Thermodynamic isotope effects on coverages in Langmuir–Hinshelwood rates

1. The model and the result

A metal film is held at temperature T in a process gas that contains hydrogen at partial pressure P and a second gas A at partial pressure P_A. Molecules of A contain no hydrogen and adsorb whole, one to a site. Hydrogen adsorbs as atoms, also one to a site. An adsorbed A and a hydrogen adatom on adjacent sites react irreversibly, and the product leaves both sites empty at once. The rate per site is

r = k K_A P_A (KP)^(1/2) / [1 + K_A P_A + (KP)^(1/2)]².   (1)

Here k is the rate constant of the surface step, and K_A and K are the equilibrium constants for adsorption of A and of hydrogen, each in units of reciprocal pressure.

The experiment is run once with H₂ and once with D₂, at the same T, P and P_A. Subscripts H and D on r, k and K name the isotope used. The coverage θ is the fraction of sites that hold a hydrogen adatom of either isotope; it is θ_H in the first run and θ_D in the second. The constant K_A is the same in both runs. An isotope effect is called normal if r_H/r_D > 1 and inverse if r_H/r_D < 1. With the abbreviation

Λ = ln(K_H/K_D),

the result to be derived is, to first order in Λ,

ln(r_H/r_D) = ln(k_H/k_D) + (½ − θ) Λ.   (2)

The first term is the kinetic isotope effect of the surface step. The second is a thermodynamic isotope effect, which acts through the coverages. Its factor ½ − θ is the reaction order in hydrogen, n = ∂ln r/∂ln P at fixed T and P_A, and it changes sign at θ = ½.

2. First derivation: differentiation of the rate law

Let θ* be the fraction of empty sites and θ_A the fraction occupied by A. Adsorption equilibrium for A + * ⇌ A* gives

θ_A = a θ*, with a = K_A P_A.

For H₂ + 2* ⇌ 2H*, the equilibrium condition is K = θ²/(P θ*²), so that

θ = x θ*, with x = (KP)^(1/2).

The site balance θ* + θ_A + θ = 1 then yields

θ* = 1/(1 + a + x), θ_A = a/(1 + a + x), θ = x/(1 + a + x).   (3)

For a random arrangement of adsorbates, the surface step has the rate r = k θ_A θ, where k includes the number of neighbours of a site. Insertion of (3) gives (1).

The logarithm of the rate is

ln r = ln k + ln a + ½ ln(KP) − 2 ln(1 + a + x).

Since x is proportional to K^(1/2), ∂x/∂ln K = x/2. At fixed k, a and P,

∂ln r/∂ln K = ½ − 2 (x/2)/(1 + a + x) = ½ − θ.   (4)

The same calculation with P in place of K gives n = ½ − θ, because K and P enter (1) through their product alone.

To pass from deuterium to hydrogen, ln k changes by ln(k_H/k_D) and ln K changes by Λ. The first change adds to ln r in full, since ln r is linear in ln k. The second contributes

F = ∫₀^Λ [½ − θ(λ)] dλ,   (5)

where θ(λ) is the coverage for the equilibrium constant K_D exp(λ). To first order in Λ the integrand keeps its initial value, so F = (½ − θ_D) Λ. This proves (2).

The next order follows from the slope of the coverage. Differentiation of θ in (3) gives

∂θ/∂ln K = ½ θ(1 − θ).

Taylor's theorem with the Lagrange remainder turns (5) into

F = (½ − θ_D) Λ − ¼ θ′(1 − θ′) Λ²,   (6)

where θ′ is the coverage at some value of K between K_D and K_H. Because θ′(1 − θ′) ≤ ¼, the first-order formula with θ_D differs from F by at most Λ²/16. The same expansion started from the hydrogen run gives F = (½ − θ_H) Λ + ¼ θ″(1 − θ″) Λ², with θ″ another intermediate coverage. Hence F lies between (½ − θ_H) Λ and (½ − θ_D) Λ, and either coverage may be used in (2) to first order.

3. Second derivation: reweighting the states of a site pair

This derivation starts from the statistical weights of the surface states and uses neither the rate law (1) nor its derivative.

Consider one site in equilibrium with ideal gases. Let the empty site have weight 1 and let a be the weight of the site with A on it. A hydrogen adatom with partition function q and chemical potential μ has the weight q exp(μ/k_BT), where k_B is the Boltzmann constant. Equilibrium with the gas requires

μ = ½ [μ° + k_BT ln(P/P°)],

where μ° is the chemical potential of the molecular gas at the standard pressure P°. Energies in q and μ° are counted from a common zero. The weight of the adatom is therefore

x = (KP)^(1/2), with K = q² exp(μ°/k_BT)/P°.

This also resolves the isotope effect on K into an adatom part and a gas part:

Λ = 2 ln(q_H/q_D) + (μ°_H₂ − μ°_D₂)/(k_BT).

Replacement of deuterium by hydrogen multiplies the weight of each adatom by

s = (K_H/K_D)^(1/2) = exp(Λ/2).

Now take two adjacent sites, 1 and 2. Without interactions between adsorbates, the weight of a pair state is the product of two site weights, and there are nine such states. Let m be the number of hydrogen adatoms in a state, which is 0, 1 or 2. If the state has probability p_D in the deuterium run, its probability in the hydrogen run is

p_H = p_D s^m / ⟨s^m⟩,

where ⟨…⟩ is the average over the nine states in the deuterium run. The denominator restores the sum of the probabilities to 1.

The surface step needs A on site 1 and a hydrogen adatom on site 2. This reactive state has m = 1. With the rate per site equal to k times its probability,

r_H/r_D = (k_H/k_D) s / ⟨s^m⟩.   (7)

With s = exp(Λ/2), the logarithm of the average has the cumulant expansion

ln⟨exp(mΛ/2)⟩ = (Λ/2) ⟨m⟩ + (Λ²/8) (⟨m²⟩ − ⟨m⟩²) + …

Each site holds a hydrogen adatom with probability θ_D, so ⟨m⟩ = 2θ_D. The first-order change in the logarithm of the reactive probability is then

(Λ/2)(1 − ⟨m⟩) = (Λ/2)(1 − 2θ_D) = (½ − θ_D) Λ,

and (2) follows again.

In this form the sign has a direct meaning. The reactive pair contains one hydrogen adatom, and an average pair contains 2θ_D. Stronger adsorption favours the reactive state if it holds more hydrogen than the average pair, and disfavours it if it holds less. The two numbers are equal at θ_D = ½.

The independence of the sites also gives the average in closed form, ⟨s^m⟩ = (1 − θ_D + θ_D s)², so that

r_H/r_D = (k_H/k_D) s / (1 − θ_D + θ_D s)².   (8)

The variance of m is 2θ_D(1 − θ_D). The second-order term in ln(r_H/r_D) is therefore −¼ θ_D(1 − θ_D) Λ², which agrees with (6) at that order.

4. Consequences for a finite isotope effect

The sign change can be located without expansion. The adsorption factor in (8) equals 1 when 1 − θ_D + θ_D s = s^(1/2). For s ≠ 1 the solution is

θ_D = 1/(1 + s^(1/2)).

The coverage in the hydrogen run follows from the reweighting of a single site,

θ_H = s θ_D/(1 − θ_D + θ_D s) = s^(1/2)/(1 + s^(1/2)).

The two coverages add up to 1. For a finite Λ, the adsorption isotope effect thus vanishes when the mean coverage (θ_H + θ_D)/2 is ½.

The mean coverage also improves (2). From the slope of the coverage, θ_H = θ_D + ½ θ_D(1 − θ_D) Λ to first order. Substitution of the mean coverage gives

[½ − (θ_H + θ_D)/2] Λ = (½ − θ_D) Λ − ¼ θ_D(1 − θ_D) Λ²,

up to terms of third order. This is the second-order expansion of F. Let n̄ be the mean of the hydrogen orders in the two runs. Then

ln(r_H/r_D) = ln(k_H/k_D) + n̄ Λ   (9)

holds through second order. If P or P_A is varied at fixed T, a plot of ln(r_H/r_D) against n̄ is a straight line to this order, with slope Λ and intercept ln(k_H/k_D).

For Λ > 0, the first-order condition for an inverse total effect is

θ > ½ + ln(k_H/k_D)/Λ.   (10)

If ln(k_H/k_D) ≥ Λ/2, no coverage gives an inverse effect. This holds beyond first order, because F is greater than or equal to (½ − θ_H) Λ, which exceeds −Λ/2.

5. A numerical example

For a model film, assume K_H/K_D = 1.5, k_H/k_D = 1.1 and K_A P_A = 0.5. Two hydrogen pressures are compared, for which the assumed values of K_D P are 0.2 and 40.

At the lower pressure the coverages are θ_D = 0.230 and θ_H = 0.267. Equation (2) with θ_D gives ln(r_H/r_D) = 0.2049, equation (9) gives 0.1973, and equation (8) gives 0.1974. The rate ratio from (8) is 1.22. It exceeds k_H/k_D, since the adsorption effect is normal here.

At the higher pressure the coverages are θ_D = 0.808 and θ_H = 0.838. The three values of ln(r_H/r_D), in the same sequence, are -0.0297, -0.0357 and -0.0358. The rate ratio from (8) is 0.965. The total effect is inverse although the surface step has a normal effect. The coverage θ_D lies above the threshold 0.735 given by (10).

ln(r_H/r_D) is plotted against θ_D from equation (8) and from equation (2) with θ_D, for fixed K_H/K_D = 1.5 and k_H/k_D = 1.1. Both curves cross the level of the surface step alone at or near half coverage, where the adsorption effect changes sign, and the total effect becomes inverse only at a higher coverage. Between the ends, equation (8) lies slightly below the straight line of (2), so it reaches zero at θ_D = 0.715 instead of 0.735.

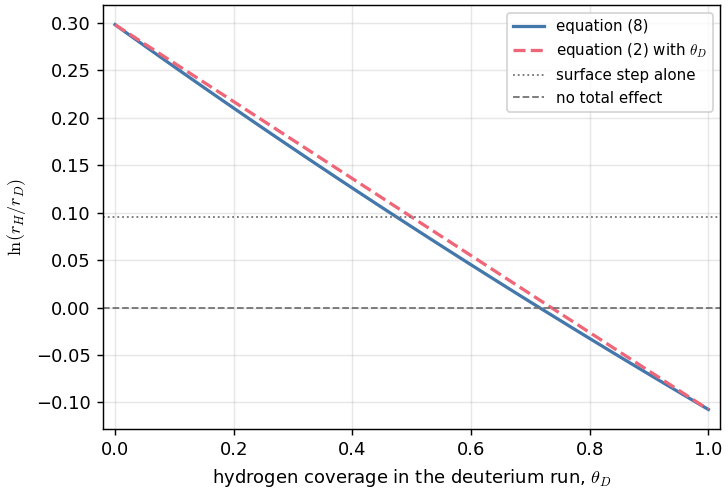

The two rate ratios and the mean orders also determine the constants through (9). The slope of the line through the two points gives K_H/K_D = 1.501, and its intercept gives k_H/k_D = 1.100. These agree with the assumed values to within one per cent.

6. An inverse effect through N and NH coverage

The pair argument also covers ammonia formation on a model metal film in a gas of nitrogen, hydrogen and ammonia. Let the irreversible dissociation of N₂ on two adjacent empty sites determine the rate. Let N and NH be the adsorbates included in the model, each on one site and in equilibrium with the gas:

NH₃ + * ⇌ N* + (3/2) H₂, θ_N/θ* = y = K_N P_NH₃/P^(3/2),

NH₃ + * ⇌ NH* + H₂, θ_NH/θ* = z = K_NH P_NH₃/P.

With k_N the rate constant for dissociation, the site balance gives θ* = 1/(1 + y + z) and

r = k_N P_N₂ θ*² = k_N P_N₂/(1 + y + z)².   (11)

The deuterium run uses ND₃ and D₂ at the same pressures as NH₃ and H₂. The dissociating molecule contains no hydrogen, and k_N is taken to be the same in both runs. Write g_N = K_N,H/K_N,D and g_NH = K_NH,H/K_NH,D. The change of isotope multiplies y by g_N and z by g_NH. With the coverages of the deuterium run,

r_H/r_D = [1 + θ_N(g_N − 1) + θ_NH(g_NH − 1)]⁻².   (12)

To first order in the logarithms of g_N and g_NH,

ln(r_H/r_D) = −2θ_N ln g_N − 2θ_NH ln g_NH.   (13)

The reactive pair is empty, whereas an average pair holds 2θ_N nitrogen adatoms and 2θ_NH adsorbed NH. Each coefficient in (13) is the first number minus the second, just as in Section 3. If g_N and g_NH both exceed 1, the film in the hydrogen run has fewer empty sites, and the effect is inverse although k_N has no isotope effect.

If θ_NH = 0, the order in ammonia is −2θ_N, because y is proportional to P_NH₃. The isotope effect is then this order times ln g_N, the counterpart of the rule for hydrogen in (2).

As an example, assume g_N = 1.3 and g_NH = 1.2, with assumed deuterium-run coverages θ_N = 0.5 and θ_NH = 0.2. Equation (13) gives ln(r_H/r_D) = -0.3353 and equation (12) gives -0.3479, which corresponds to r_H/r_D = 0.706.

7. What each route assumes

Both derivations of (2) assume the following.

– Adsorption of hydrogen and of A stays in equilibrium while the surface step proceeds.
– All sites are equivalent, each holds at most one adsorbate, and adsorbates do not interact.
– T, P, P_A and K_A are the same in the two runs.
– The isotope effect on K is small enough for an expansion to first order in Λ. No such restriction applies to k_H/k_D.

The first route takes the equilibrium constants as given and needs no model of the adatom or the gas molecule. It uses the random arrangement of adsorbates to write the rate as k θ_A θ, and then needs the resulting closed rate law as a differentiable function of K.

The second route assumes Boltzmann statistics for the surface states and ideal gases. It needs the isotope to change the weight of a state by one common factor s for each adatom. In return it expresses K through partition functions and needs no closed rate law for the first-order result, which follows from the mean number of adatoms on a pair.

The second route also shows which part of the result survives interactions. Let a configuration of the whole lattice with M hydrogen adatoms have the weight W (KP)^(M/2), where W contains the interactions and the weights of A and is the same for both isotopes. The probability of the reactive pair is a ratio of two sums of such weights, so it depends on K and P through KP alone. If k does not depend on the surroundings of the pair, the adsorption isotope effect is still nΛ to first order, with n the hydrogen order at the given conditions. The identification n = ½ − θ, and with it the sign change at θ = ½, was derived for independent sites.